## Wagner's integrated diffusion coefficient from layer thicknesses

### Premises and result

A binary couple of components A and B has planar layers $v=1,\dots,m$ between two thick end members. $N$ is the mole fraction of B, $V$ the volume per atom, and $x$ increases to the right. The compositions rise in the order

$$N^-=N_0<N_1<\dots<N_m<N_{m+1}=N^+ .$$

The cross-section is constant, there are no voids, and no diffusion occurs inside the end members. Each layer has a narrow homogeneity range, so its composition and volume per atom are set to $N_v$ and $V_v$, while its small composition difference is kept in the gradient. All layers start from zero thickness and grow as $x_v\propto\sqrt t$.

Let $J_A$ and $J_B$ be atomic fluxes, positive to the right, relative to a chosen plane, and let $J=J_A+J_B$. The interdiffusion coefficient $D$ is defined by

$$j\equiv J_B-NJ=-\frac{D}{V}\frac{\partial N}{\partial x}.$$

If the plane's velocity changes by $u$, then $J_B$ changes by $-uN/V$ and $J$ by $-u/V$. Hence $j$ does not depend on the choice of plane.

For a layer $b$ the integrated coefficient is $D_{\rm int}^b=\int_b D\,dN$, taken over the compositions present in the layer. The result to be derived is

$$
\begin{aligned}
D_{\rm int}^b={}&\frac{(N_b-N^-)(N^+-N_b)}{N^+-N^-}\,\frac{x_b^2}{2t}\\
&+\frac{x_b}{2t}\,\frac{(N^+-N_b)\sum_{v<b}\frac{V_b}{V_v}(N_v-N^-)x_v+(N_b-N^-)\sum_{v>b}\frac{V_b}{V_v}(N^+-N_v)x_v}{N^+-N^-}.
\end{aligned}
$$

Volumes per mole of atoms may replace volumes per atom, since only ratios enter.

### First derivation: balances on both sides of a moving plane

Let the profile depend on position and time through $x/\sqrt t$, and follow a plane at fixed $x/\sqrt t$. Define the excess of B to its left and the deficit of B to its right, per unit area:

$$\mathcal A=\int_{-\infty}^{x}\frac{N-N^-}{V}\,dx',\qquad
\mathcal B=\int_x^{\infty}\frac{N^+-N}{V}\,dx'.$$

Both grow as $\sqrt t$, so $d\mathcal A/dt=\mathcal A/2t$ and $d\mathcal B/dt=\mathcal B/2t$.

The densities in these integrals are carried by the fluxes

$$P=J_B-N^-J,\qquad Q=N^+J-J_B .$$

In the left end member $j=0$ and $N=N^-$, hence $P=0$ there. In the right end member $Q=0$ for the same reason. Flow through the plane therefore accounts for all change:

$$P=-\frac{\mathcal A}{2t},\qquad Q=\frac{\mathcal B}{2t}.$$

Adding the definitions gives $J=(P+Q)/(N^+-N^-)$. Also $J_B=P+N^-J$, so that

$$j=P-(N-N^-)J=\frac{(N^+-N)P-(N-N^-)Q}{N^+-N^-}.$$

Inserting the balances yields

$$j=-\frac{(N^+-N)\mathcal A+(N-N^-)\mathcal B}{2t\,(N^+-N^-)}.$$

Now place the plane inside layer $b$, at distance $y$ from its left face. With

$$L=\sum_{v<b}\frac{(N_v-N^-)x_v}{V_v},\qquad
R=\sum_{v>b}\frac{(N^+-N_v)x_v}{V_v},$$

the two integrals are

$$\mathcal A=L+\frac{(N_b-N^-)y}{V_b},\qquad
\mathcal B=R+\frac{(N^+-N_b)(x_b-y)}{V_b}.$$

The terms in $y$ cancel in $j$:

$$-j=\frac{1}{2t(N^+-N^-)}\left[(N^+-N_b)L+(N_b-N^-)R+\frac{(N_b-N^-)(N^+-N_b)x_b}{V_b}\right].$$

The definition of $D$ gives $D\,dN=-V_b\,j\,dx$. Integration across the layer multiplies $-j$ by $V_bx_b$, and this is the stated result.

### Second derivation: interface balances and a loaded string

This route starts from the separate interfaces. Inside a layer of constant $N_v$ and $V_v$ the atomic densities do not change, so $J_A$, $J_B$ and $j$ are uniform. Write $f_v=-j_v$, with $f_0=f_{m+1}=0$ in the end members.

Let $g_v$ be the total atomic flux through the interface between layers $v$ and $v+1$, relative to that interface. The interface stores no atoms, so the flux of B is the same on both sides:

$$N_vg_v-f_v=N_{v+1}g_v-f_{v+1}
\quad\Rightarrow\quad
g_v=\frac{f_{v+1}-f_v}{N_{v+1}-N_v}.$$

Layer $v$ contains $n_v=x_v/V_v$ atoms per unit area and gains them at the rate $g_{v-1}-g_v$. Parabolic growth gives $dn_v/dt=n_v/2t$, hence

$$\frac{f_v-f_{v-1}}{N_v-N_{v-1}}-\frac{f_{v+1}-f_v}{N_{v+1}-N_v}=\frac{n_v}{2t}.$$

This is the equation of a string held at $N^-$ and $N^+$, with point loads $n_v/2t$ at the compositions $N_v$. The deflection at $N$ due to a unit load at $N'$ is

$$G(N,N')=\frac{(N_<-N^-)(N^+-N_>)}{N^+-N^-},$$

where $N_<$ and $N_>$ are the smaller and the larger of $N$ and $N'$. As a function of $N$ it vanishes at both ends and is linear on each side of $N'$. Its slope is $(N^+-N')/(N^+-N^-)$ on the left and $-(N'-N^-)/(N^+-N^-)$ on the right. The slope thus drops by 1 at the load, as required.

The solution is unique: the difference of two solutions has no change of slope and vanishes at both ends, so it is zero. Superposition gives

$$f_b=\frac{1}{2t}\sum_{v=1}^{m}G(N_b,N_v)\,\frac{x_v}{V_v}.$$

Since $f_b=(D/V_b)\,dN/dx$ is uniform in the layer, $D_{\rm int}^b=V_bx_bf_b$. The term $v=b$ gives the part in $x_b^2$, the terms $v<b$ give the left sum, and the terms $v>b$ give the right sum. The result is recovered.

### When the coefficient is a material constant

The end members appear in the formula, but $\int_b D\,dN$ contains only $D(N)$ and the limits of integration. Suppose that, at fixed temperature and pressure, $D$ depends on $N$ alone and local equilibrium with the same neighbouring phases fixes both limits. Then $D_{\rm int}^b$ is the same for every choice of end members that meets these conditions, although the thicknesses differ.

A solvable case shows this. One layer with constant $D$ and $V$ spans $N=\tfrac12\pm\delta$ between end members $N^\pm=\tfrac12\pm h$, with $h>\delta$. Its faces lie at $\pm s\sqrt{Dt}$, and the diffusion equation gives

$$N=\frac12+\delta\,\frac{\operatorname{erf}\!\left(x/2\sqrt{Dt}\right)}{\operatorname{erf}(s/2)}.$$

The balance of B at the right face is

$$(h-\delta)\frac s2=\frac{\delta\,e^{-s^2/4}}{\sqrt\pi\,\operatorname{erf}(s/2)}.$$

For $\delta\to0$ at fixed $h$ it reduces to $s^2=2\delta/h$. The thickness $2s\sqrt{Dt}$ depends on $h$, but the layer formula gives $D_{\rm int}=hs^2D\to2\delta D$, which does not. For an assumed $\delta=$ 0.0001, the numerical root gives $hs^2/2\delta=$ 1.00013 at $h=\tfrac12$ and 1.00027 at $h=\tfrac14$.

The ratio $hs^2/2\delta$ of the layer formula's $D_{\rm int}$ to the exact value $2\delta D$ is plotted against $\delta$ for end members fixed at $h=\tfrac12$ and $h=\tfrac14$. Both curves approach 1 as the layer's composition range narrows. At finite $\delta$ the layer formula gives too large a value, and the excess is greater for the end members closer in composition.

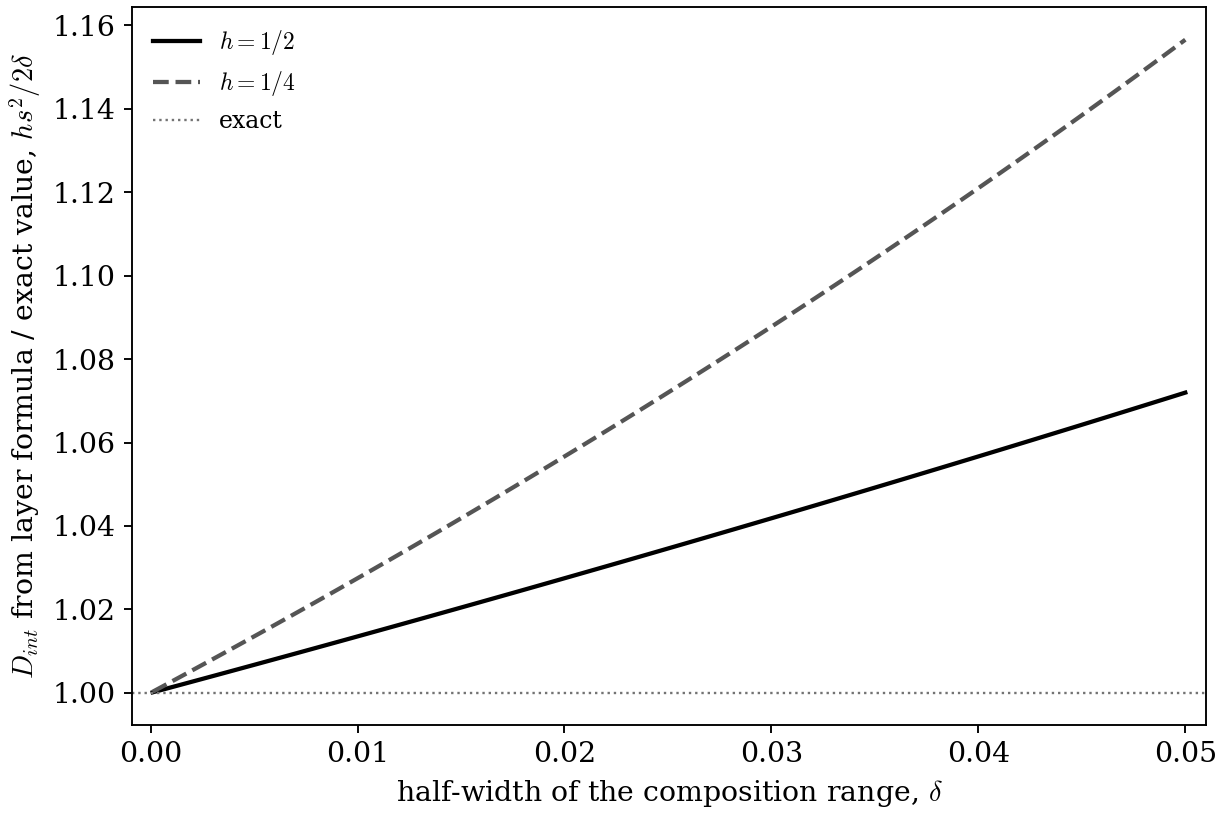

### Worked example: two silicide layers

Consider a model contact M | M₂Si | MSi | Si, where M is a model metal and B is silicon. Then $N^-=0$, $N_1=\tfrac13$, $N_2=\tfrac12$ and $N^+=1$. After $t=$ 600 s the thicknesses are $x_1=$ 60 nm and $x_2=$ 40 nm. The assumed volumes per atom are $V_1=$ 0.011 nm³ and $V_2=$ 0.012 nm³. The formula becomes

$$D_{\rm int}^{1}=\frac{x_1}{2t}\left(\frac29x_1+\frac16\frac{V_1}{V_2}x_2\right),\qquad
D_{\rm int}^{2}=\frac{x_2}{2t}\left(\frac14x_2+\frac16\frac{V_2}{V_1}x_1\right).$$

The values are 0.972 nm²/s for M₂Si and 0.697 nm²/s for MSi. The neighbouring layer supplies 52.2 percent of the MSi value.

Now let the end members be M₂Si and Si, with MSi as the one growing layer and the same composition limits as before. Solving the formula for the thickness gives

$$x_2'=\sqrt{2tD_{\rm int}^{2}\,\frac{N^+-N_1}{(N_2-N_1)(N^+-N_2)}}=\sqrt{16\,t\,D_{\rm int}^{2}} .$$

After the same time the model layer is 81.8 nm thick, more than in the first couple, with the same integrated coefficient.

### What each route assumes

Both routes use the premises stated at the start. They differ in where these enter.

- **Moving plane.** The dependence on $x/\sqrt t$ is needed from the outset. The narrow homogeneity range enters only when $\mathcal A$ and $\mathcal B$ are evaluated layer by layer. The preceding expression for $j$ therefore also holds for layers with a finite composition range.
- **Interface balances.** Uniform layers, distinct ordered compositions and interfaces that store no atoms are needed from the outset. Parabolic growth enters only through $dn_v/dt=n_v/2t$. Without it, measured growth rates give $f_b=\sum_vG(N_b,N_v)\,dn_v/dt$ at each instant.

Neither route uses local equilibrium to obtain the formula. That premise enters when the coefficient is carried from one couple to another.